Total measurement uncertainty from a reference comparison

1. Result

A tool under test, with readings y, and a reference, with readings x, measure the same sites. Let a + bx be the errors-in-variables line, meaning the line that relates the error-free parts of the two readings. Let V be the variance of the residual r = y − a − bx, taken along the y axis, and let u_ref be the standard uncertainty of one reference reading. If the errors of the two instruments are independent of each other and of the true value, the total measurement uncertainty (TMU) of one tool reading obeys

TMU² = V − b²u_ref² = σ_p² + σ_d².   (1)

Here σ_p is the repeatability, or precision: the standard deviation of repeated readings on one site. The quantity σ_d is the standard deviation of the sample-dependent bias, an error that stays fixed on a given site and changes from site to site. With S_xx and S_yy the variances of the readings and S_xy their covariance, the slope is

b = S_xy/(S_xx − u_ref²).   (2)

Equating TMU with the repeatability loses σ_d and understates the uncertainty by the factor √(1 + σ_d²/σ_p²).

2. Premises and conventions

The true value t varies over the sites with mean μ and variance σ_t². The reference reading and the j-th tool reading on a site are

x = t + η,   y_j = a + bt + d + ε_j.   (3)

The reference error η, the sample-dependent bias d and the repeat errors ε_j have zero means and variances u_ref², σ_d² and σ_p². They are independent of one another and of t. The value of u_ref is known from a separate evaluation and includes any site-dependent error of the reference. The quantities b, σ_t, σ_p and u_ref are positive. Variances are population values unless a finite number of sites is named.

TMU is defined as the standard deviation of the tool error e = y − a − bt. A constant offset and a scale error are carried by a and b and do not count towards it. TMU is expressed on the scale of the tool, so the calibrated reading (y − a)/b has the uncertainty TMU/b.

Because independent contributions add in variance, (3) gives for one tool reading per site

S_xx = σ_t² + u_ref²,   S_xy = bσ_t²,   S_yy = b²σ_t² + σ_d² + σ_p².   (4)

A line of trial slope β through the means of x and y leaves the residual variance

V(β) = S_yy − 2βS_xy + β²S_xx,   (5)

and V in (1) is V(b). The Deming fit is the errors-in-variables fit that takes the ratio λ of tool error variance to reference error variance as given and minimises V(β)/(λ + β²). The derivative of this quotient is 2P(β)/(λ + β²)², where

P(β) = S_xy β² − (S_yy − λS_xx)β − λS_xy.   (6)

P is an upward parabola with P(0) < 0. It therefore has one positive root, at which the quotient has its minimum:

β = [S_yy − λS_xx + √((S_yy − λS_xx)² + 4λS_xy²)]/(2S_xy).   (7)

3. The model comparison

The tool is a scatterometer that reports a linewidth, and the reference is an atomic force microscope. The comparison is a model system, and all results below belong to that model. Its assumed parameters are a true linewidth spread σ_t = 2 nm, a slope b = 1.05, a repeatability σ_p = 0.1 nm and a reference uncertainty u_ref = 0.3 nm.

The scatterometer is taken to fit its spectra with the line height and the thickness of an underlying film held at their nominal values. Independent departures Δh and Δf of these two dimensions are assumed to shift the reported width linearly:

d = k_h Δh + k_f Δf,   σ_d² = k_h²σ_h² + k_f²σ_f².   (8)

The assumed sensitivities are k_h = 0.2 and k_f = 0.3, and the assumed standard deviations of the departures are σ_h = 2 nm and σ_f = 1 nm. Equations (4) and (8) then give

S_xx = 4.09 nm²,   S_xy = 4.20 nm²,   S_yy = 4.67 nm².

These three moments, together with σ_p and u_ref, are the data available to an analyst. The question is whether the scatterometer meets a requirement TMU ≤ 0.25 nm.

4. A wrong attempt

The following argument is wrong, and so is its answer.

(W1) Repeated scatterometer readings on one site scatter with the standard deviation σ_p = 0.1 nm.

(W2) The error of the tool is the scatter of its readings, so TMU = σ_p.

(W3) The ratio of error variances is then λ_w = σ_p²/u_ref² = 0.111, and (7) gives the slope b_w = 1.104.

(W4) Averaging n readings divides the uncertainty by √n, so the mean of 25 readings has an uncertainty of 0.0200 nm.

Wrong answer: TMU = 0.100 nm, and the scatterometer meets the requirement with a single reading.

5. The symptom

The variance budget does not close. If (W2) and the line of (W3) were right, each residual would be the tool error minus b_w times the reference error. Its variance would be

σ_p² + b_w²u_ref² = 0.120 nm².

Inserting the data in (5) gives V(b_w) = 0.382 nm², which is 3.19 times as large. An excess of 0.262 nm² has no place in the budget.

Averaging does not remove the excess. Replacing each tool reading by the mean of n repeats lowers S_yy by σ_p²(1 − 1/n) and leaves S_xx and S_xy unchanged. The predicted and the actual residual variance about the same line both fall by that amount, and their difference stays as it was.

Nor can another slope reconcile the data with (W2). If the tool error had the variance σ_p², the moments would satisfy S_xx − u_ref² = σ_t², S_yy − σ_p² = b²σ_t² and S_xy = bσ_t². The combination

D = (S_xx − u_ref²)(S_yy − σ_p²) − S_xy²   (9)

would then vanish whatever the value of b. The data give D = 1 nm⁴. To make D vanish, the reference uncertainty would have to be 0.552 nm instead of its known value of 0.3 nm.

The excess can be detected with a finite number N of sites. For this test take the errors as Gaussian and b, σ_p and u_ref as known. If s² is the sample variance of the residuals, (N − 1)s²/V follows the chi-squared distribution with N − 1 degrees of freedom. Under (W2), V would equal V₀ = σ_p² + b²u_ref² = 0.109 nm². For N = 30 and a false-alarm probability of 0.01, (W2) is rejected when s² exceeds 1.71 V₀. The model has V = 0.359 nm², so the rejection occurs with probability 0.984.

6. The faulty line

The fault is in (W2). By (3), the difference of two readings on the same site is

y_j − y_k = ε_j − ε_k.

The bias d cancels together with the true width, so the scatter of repeats contains no information on σ_d. In the model, a line that is taller than nominal is misread by the same amount k_h Δh on every repeat.

The law of total variance shows which term has been dropped. With E for the expectation,

Var(e) = E[Var(e | site)] + Var(E[e | site]) = σ_p² + σ_d².   (10)

Line (W1) correctly measures the first term, the variance within a site. Line (W2) takes it for the whole sum and discards the second term, the variance between sites. Line (W3) inherits the fault through λ_w, and (W4) inherits it by treating the whole error as independent from one repeat to the next. Substituting (4) in (9) gives D = σ_t²σ_d², which identifies the symptom with the discarded term.

7. The mended derivation

Step 1: the slope. The first relation in (4) gives σ_t² = S_xx − u_ref². Dividing S_xy = bσ_t² by this proves (2). The slope thus follows from the known reference uncertainty, with no assumption about the size of the tool error.

Step 2: the residual. Inserting (3) in r = y − a − bx removes the true value:

r = d + ε − bη = e − bη.

The reference error carries the factor b because a displacement η along x moves the prediction of the line by bη along y.

Step 3: the subtraction. The errors e and η are independent, so

V = Var(e) + b²u_ref² = TMU² + b²u_ref².

Together with (10) this proves (1). Using (5) and b(S_xx − u_ref²) = S_xy, the result can also be written as

TMU² = S_yy − bS_xy.   (11)

The repeatability is needed afterwards, to split the remainder: σ_d² = TMU² − σ_p².

Step 4: agreement with the Deming fit. Inserting (4) in (6) at β = b gives

P(b) = b(λu_ref² − TMU²).   (12)

This vanishes for λ = TMU²/u_ref², so the Deming fit with the correct ratio returns the slope (2). With λ_w it gives P(b) = −bσ_d². Since P is negative between zero and its positive root, b_w exceeds b whenever σ_d > 0.

Step 5: averaging. The mean of n readings on a site has the error d + (ε_1 + … + ε_n)/n. Its uncertainty TMU_n obeys

TMU_n² = σ_d² + σ_p²/n,   (13)

which decreases towards σ_d² as n grows.

8. Size of the error

For the scatterometer, (2) gives b = 1.050 and (5) gives V = 0.359 nm². The reference accounts for b²u_ref² = 0.0992 nm², leaving TMU² = 0.260 nm². The correct answer is TMU = 0.510 nm. Removing the repeatability leaves σ_d = 0.500 nm, which recovers the value built into the model by (8).

Quantity | Wrong attempt | Mended
TMU of one reading (nm) | 0.100 | 0.510
TMU of the mean of 25 readings (nm) | 0.0200 | 0.500
Variance ratio λ | 0.111 | 2.89
Slope | 1.104 | 1.050
Uncertainty of a calibrated reading (nm) | 0.0906 | 0.486
Requirement of 0.25 nm | met | not met

The wrong attempt understates TMU by a factor of 5.10 for one reading and by a factor of 25.0 for the mean of 25. It omits 96.2 % of the error variance of the tool.

For Gaussian errors, the fraction of readings with |e| > L is erfc(L/(√2 TMU)). The wrong attempt would quote the limit L = 3σ_p = 0.300 nm and expect 0.27 % of the readings to fall outside it. With the correct TMU the fraction is 55.6 %.

The wrong slope is too steep by 5.2 %. A calibration through the means with that slope has the mean error (b/b_w − 1)(t − μ) at true width t. Lines that are 2σ_t wider than the mean are then reported too narrow by 0.197 nm on average.

Because σ_d exceeds 0.25 nm, (13) shows that no number of repeats meets the requirement. At unchanged σ_p, removing the height sensitivity alone leaves TMU = 0.316 nm, and removing the film sensitivity alone leaves 0.412 nm. Both values are above the limit, so both sensitivities have to be reduced. If they are scaled by a common factor, a single reading meets the requirement when that factor is at most 0.458.

The total measurement uncertainty is plotted against this common factor for one reading and for the mean of 25 readings, with σ_p = 0.1 nm, σ_h = 2 nm and σ_f = 1 nm held fixed. The wrong answer for one reading stays at σ_p and is correct only when both sensitivities vanish, whereas the mended value crosses the requirement at a factor of 0.458 and reaches 0.510 nm at the full sensitivities. The two mended curves draw together as the factor grows, because averaging gains little once σ_d dominates.

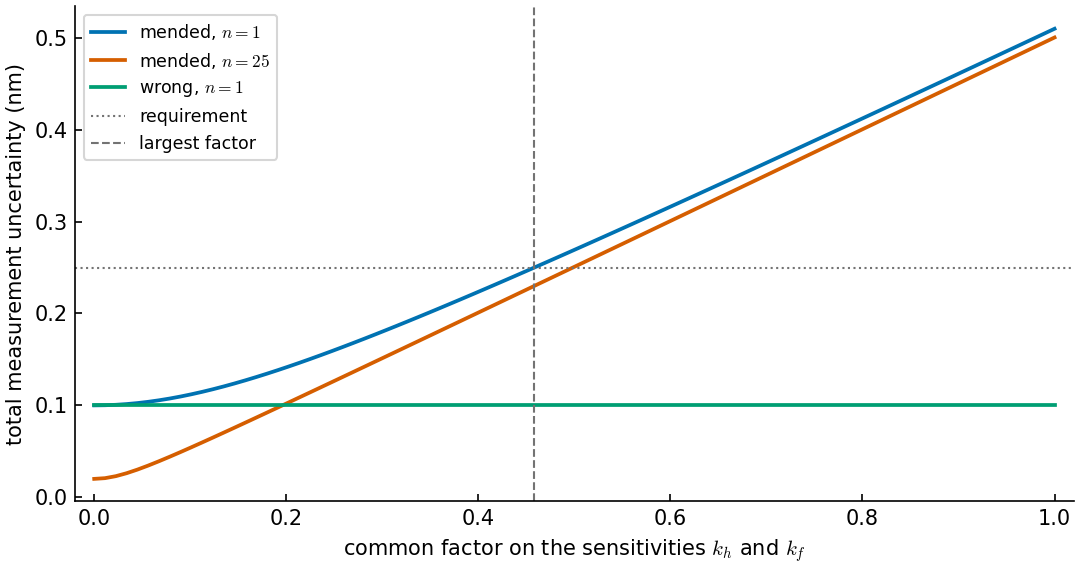

